# Write error for an arbitrary current waveform: two pulses with a gap

A free layer with a perpendicular easy axis starts near $\theta=0$ and is to be written to $\theta=\pi$. The problem is to find the write error rate (WER) for a current of any shape, and then for two pulses separated by a short zero-current gap.

## Model and conventions

The free layer is a single macrospin with energy $E_b\sin^2\theta$, where $\theta$ is in radians, and $\Delta=E_b/(k_BT_{\rm abs})$ is its thermal stability factor at absolute temperature $T_{\rm abs}$. The spin-torque efficiency does not depend on angle. Three reduced quantities are used:

- $i=I/I_{c0}$ is the current in units of the critical current, positive when it drives the moment away from $\theta=0$.
- $s=t/\tau$ is time in units of $\tau=(1+\alpha^2)/(\alpha\gamma\mu_0H_k)$, with damping $\alpha$, gyromagnetic ratio $\gamma$ and anisotropy field $H_k$.
- $T$ is the total reduced duration of the waveform, including any gap.

Without noise the polar angle obeys

$$\frac{d\theta}{ds}=(i-\cos\theta)\sin\theta .$$

For small angles this becomes $d\theta/ds=(i-1)\theta$. The accumulated growth exponent and the noise integral are

$$A(s)=\int_0^s[i(u)-1]\,du,\qquad J=\int_0^T e^{-2A(s)}\,ds .$$

The waveform starts from thermal equilibrium at zero current. For small angles the Boltzmann density per unit area of the $(m_x,m_y)$ plane is

$$p_0(\theta)=\frac{\Delta}{\pi}e^{-\Delta\theta^2},\qquad \langle\theta^2\rangle_0=\frac1\Delta .$$

The linear law is continued to the end of the waveform. A write counts as failed if the resulting linear amplitude at $s=T$ is below a cutoff $C$. The same $C$ applies to every waveform. The result to be derived is

$$\boxed{\;\mathrm{WER}=\frac{C^2\Delta\,e^{-2A(T)}}{1+2\int_0^T e^{-2A(s)}ds}\;}$$

in the limit of low error.

## Derivation 1: follow the noisy trajectory

**Equation of motion.** Combine the transverse components into $z=m_x+\mathrm{j}m_y$, where $\mathrm{j}^2=-1$. The linear equation is

$$\frac{dz}{ds}=[i(s)-1+\mathrm{j}\omega(s)]\,z+\zeta(s),$$

where $\omega$ is the reduced precession rate. The thermal noise $\zeta$ is Gaussian and white, has zero mean, and has no preferred transverse direction:

$$\langle\zeta(s)\zeta^*(s')\rangle=4D\,\delta(s-s'),\qquad \langle\zeta(s)\zeta(s')\rangle=0 .$$

**Noise strength.** At $i=0$ the mean square obeys

$$\frac{d\langle|z|^2\rangle}{ds}=-2\langle|z|^2\rangle+4D .$$

The equilibrium value $1/\Delta$ must be stationary, so $D=1/(2\Delta)$. The model keeps this value when current flows.

**Solution.** Let $\Phi(s)=\int_0^s\omega\,du$. Multiplying the equation by the integrating factor $e^{-A-\mathrm{j}\Phi}$ and integrating gives

$$z(T)=e^{A(T)+\mathrm{j}\Phi(T)}\left[z(0)+\int_0^T e^{-A(s)-\mathrm{j}\Phi(s)}\zeta(s)\,ds\right].$$

The precession phase has unit modulus and drops out of the mean square. The initial value and the later noise are independent, so their mean squares add:

$$M\equiv\langle|z(T)|^2\rangle=e^{2A(T)}\left[\frac1\Delta+4DJ\right]=\frac{e^{2A(T)}}{\Delta}(1+2J).$$

**Distribution.** A sum of independent Gaussian variables is Gaussian. Both contributions are isotropic in the plane, so $\langle z(T)^2\rangle=0$ and the final density is $e^{-r^2/M}/(\pi M)$ with $r=|z(T)|$. The probability of ending below the cutoff is

$$P(r<C)=\int_0^C\frac{2r}{M}e^{-r^2/M}\,dr=1-e^{-C^2/M}.$$

**Low-error limit.** For $x=C^2/M>0$,

$$x-\frac{x^2}{2}<1-e^{-x}<x .$$

Replacing the probability by $x$ therefore overstates it by less than $x^2/2$. Inserting $M$ in $x=C^2/M$ gives the boxed result.

## Derivation 2: follow the density at the origin

This route uses no trajectories. It solves for the probability density and evaluates it at the origin.

**Conservation of probability.** Let $P(\theta,s)$ be the probability per solid angle, symmetric about the easy axis. Precession moves probability around the axis and leaves $P$ unchanged. The remaining polar flux consists of drift and diffusion:

$$\frac{\partial P}{\partial s}=-\frac{1}{\sin\theta}\frac{\partial}{\partial\theta}\left\{\sin\theta\left[(i-\cos\theta)\sin\theta\,P-D\frac{\partial P}{\partial\theta}\right]\right\}.$$

At $i=0$ the flux must vanish for $P\propto e^{-\Delta\sin^2\theta}$. Since $\partial P/\partial\theta=-2\Delta\sin\theta\cos\theta\,P$, this requires $D=1/(2\Delta)$. Again $D$ is taken to be independent of current.

**Small angles.** With $\sin\theta\to\theta$ and $\cos\theta\to1$, the density $p$ in the transverse plane obeys

$$\frac{\partial p}{\partial s}=-\frac1\theta\frac{\partial}{\partial\theta}\left\{\theta\left[(i-1)\theta p-D\frac{\partial p}{\partial\theta}\right]\right\}.$$

**Removing the drift.** Use a coordinate that shrinks by the accumulated growth, and a new clock that counts diffusion in that coordinate:

$$\rho=\theta e^{-A(s)},\qquad p=e^{-2A(s)}q(\rho,\eta),\qquad \eta(s)=D\int_0^s e^{-2A(u)}du .$$

The left side of the equation becomes

$$e^{-2A}\left[-(i-1)\left(2q+\rho\frac{\partial q}{\partial\rho}\right)+De^{-2A}\frac{\partial q}{\partial\eta}\right].$$

The drift part of the right side is $-(i-1)e^{-2A}(2q+\rho\,\partial q/\partial\rho)$, which cancels the first term. What remains is the heat equation in the plane:

$$\frac{\partial q}{\partial\eta}=\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial q}{\partial\rho}\right).$$

**Value at the origin.** The heat kernel from radius $\rho$ to the origin is $e^{-\rho^2/4\eta}/(4\pi\eta)$. Averaging it over the initial density gives

$$q(0,\eta)=\int_0^\infty 2\pi\rho\,\frac{\Delta}{\pi}e^{-\Delta\rho^2}\,\frac{e^{-\rho^2/4\eta}}{4\pi\eta}\,d\rho=\frac{\Delta}{\pi(1+4\Delta\eta)} .$$

At the end of the waveform $\eta(T)=J/(2\Delta)$, so $4\Delta\eta(T)=2J$ and

$$p(0,T)=\frac{\Delta\,e^{-2A(T)}}{\pi(1+2J)} .$$

**Collecting the failures.** Failed writes lie in the disk $\theta<C$, which in the shrunken coordinate is $\rho<Ce^{-A(T)}$. Let $\Delta C^2e^{-2A(T)}\to0$ while $J$ stays bounded. The disk then becomes small compared with the initial width $\Delta^{-1/2}$, and the smooth function $q$ can be replaced by its value at the origin. The failure probability is the disk area times the density:

$$\mathrm{WER}=\pi C^2p(0,T)=\frac{C^2\Delta\,e^{-2A(T)}}{1+2J}.$$

This is the boxed result again.

## Two pulses with a gap

Let both pulses have reduced width $w$, with currents $i_1$ and then $i_2$, both above 1. The reduced gap is $g$. Define

$$a_k=i_k-1,\qquad E_k=e^{-2a_kw},\qquad G=e^{2g}.$$

The exponent $A$ rises at rate $a_1$, falls at rate 1 during the gap, and then rises at rate $a_2$. Hence $A(T)=(a_1+a_2)w-g$. Integrating $e^{-2A}$ over the three segments gives the denominator

$$B_{12}=1+2J=1+\frac{1-E_1}{a_1}+E_1(G-1)+E_1G\,\frac{1-E_2}{a_2},$$

and the write error is

$$\mathrm{WER}_{12}=C^2\Delta\,\frac{E_1E_2G}{B_{12}} .$$

### What the gap costs

Compare with the same two pulses joined without a gap, so that the charge is equal and the total duration is shorter by $g$. Let $B_0$ be $B_{12}$ at $G=1$. The error ratio is $GB_0/B_{12}$, and subtraction gives

$$GB_0-B_{12}=(G-1)(1-E_1)\frac{i_1}{a_1}>0 .$$

The gap therefore raises the error. Since $B_{12}>B_0$, the factor is also less than $G$:

$$1<\frac{\mathrm{WER}_{12}}{\mathrm{WER}_{\rm no\ gap}}<e^{2g}.$$

Damping pulls the moment back during the gap, while thermal noise added in the same interval offsets part of that loss.

### Which pulse should come first

Time reversal keeps the charge, the duration and $A(T)$. It can change only $J$. The reversed waveform has exponent $A_R(s)=\int_0^s[i(T-u)-1]du$, so

$$A_R(s)-A(s)=\int_0^s[i(T-u)-i(u)]\,du .$$

Suppose that each instant in the first half carries no more current than its mirror instant in the second half. The integrand is then nonnegative up to $T/2$ and antisymmetric about $T/2$, so the integral is nonnegative for every $s$ in the waveform. It follows that $A\le A_R$ and $J\ge J_R$. The inequality for $J$ is strict if mirror currents differ over a finite time.

Two equal-width pulses with $i_1<i_2$ satisfy this condition, including the gap, which is its own mirror image. **At fixed $C$, low-then-high current has the lower write error.** Low current first keeps $A$ small for longer, so the later growth amplifies more of the accumulated noise.

### Worked example

The model junction has an assumed $\Delta=60$, an assumed cutoff $C=1.5$ and an assumed time unit $\tau=1$ ns. Each pulse lasts 2 ns and the gap lasts 0.5 ns. The reduced currents are 3 and 5. The reduced widths are then $w=2$ and $g=0.500$, and both gapped orders have $A(T)=11.5$.

| Waveform | $1+2J$ | WER |
|---|---:|---:|
| Low, gap, high | 1.50 | 9.23 × 10⁻⁹ |
| High, gap, low | 1.25 | 1.11 × 10⁻⁸ |
| Low, high, no gap | 1.50 | 3.40 × 10⁻⁹ |

Low-then-high multiplies the error of its time reverse by 0.833. Inserting the gap into the low-then-high waveform multiplies its error by 2.717, just below the bound $e^{2g}=2.718$.

## What each route assumes

**Both routes** assume a macrospin with uniaxial symmetry, an angle-independent torque efficiency, a thermal start at zero current, a diffusion constant unaffected by current, and the linear law continued up to the cutoff.

**Derivation 1** also assumes Gaussian white noise and uses the Gaussian form of the initial state. In return it gives the complete linear-model probability $1-e^{-C^2/M}$. Its low-error step needs only $C^2/M\ll1$. Because $1-e^{-C^2/M}$ falls as $M$ rises, the pulse-order result at fixed $C$ also holds before the low-error limit is taken.

**Derivation 2** assumes an axially symmetric density governed by drift and diffusion. Its low-error step needs a disk small enough for the density to be constant across it. The initial density need not be Gaussian until the final average. For another axially symmetric initial density of small angles, with $J>0$ held fixed as $Ce^{-A(T)}\to0$, the same heat kernel gives

$$\mathrm{WER}=\frac{C^2\Delta e^{-2A(T)}}{2J}\left\langle e^{-\Delta\theta_0^2/(2J)}\right\rangle,$$

where the average is over the initial angle $\theta_0$.

### The fixed cutoff decides the pulse order

The pulse-order result depends on using one $C$ for both orders. To see this, replace the fixed cutoff by the requirement that the true angle reach the equator, $\theta=\pi/2$, when the current ends. With the current off, the noise-free drift $-\cos\theta\sin\theta$ returns any smaller nonzero angle towards $\theta=0$.

Let the last pulse have constant current $i_f>1$, start from a small angle, and be noise-free once the angle is no longer small. Integrating the full drift from a small angle $\theta_0$ to the equator, with $x=\cos\theta$, gives the time needed:

$$s=\int_0^{\cos\theta_0}\frac{dx}{(i_f-x)(1-x^2)} .$$

Partial fractions and the limit $\theta_0\to0$ give the linear amplitude $\theta_0e^{(i_f-1)s}$ that corresponds to the equator:

$$C_{\rm eq}(i_f)=2^{i_f/(i_f+1)}\left(\frac{i_f-1}{i_f}\right)^{1/(i_f+1)} .$$

For the example, $C_{\rm eq}$ is 1.52 when the low pulse comes last and 1.72 when the high pulse comes last. Traced back without noise to the start of the last pulse, these amplitudes are 0.0278 rad and 5.76 × 10⁻⁴ rad, consistent with a small starting angle. The error ratio of low-then-high to high-then-low becomes

$$\frac{C_{\rm eq}^2(i_2)}{C_{\rm eq}^2(i_1)}\,\frac{B_{21}}{B_{12}}=1.06,$$

where $B_{21}$ is $B_{12}$ with the two currents exchanged. This ratio exceeds 1, so the equator criterion reverses the preferred order for these pulses. The advantage of low-then-high current is thus a result of the linear model with a fixed cutoff.

The plot below shows the error ratio of low-then-high to high-then-low under both criteria as the higher current $i_2$ varies, with $i_1=3$, $w=2$ and $g=0.500$ held fixed. The two curves start together at equal currents and then separate to opposite sides of 1, so over the whole plotted range the two criteria prefer opposite orders.

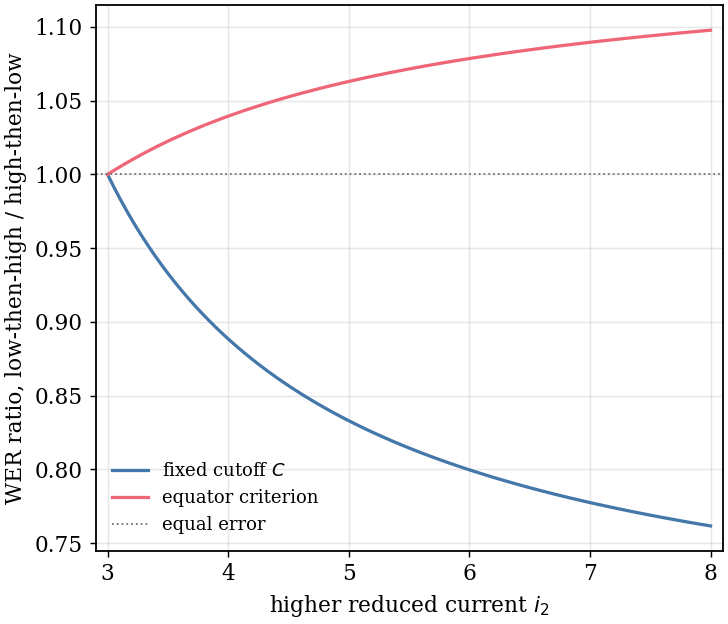

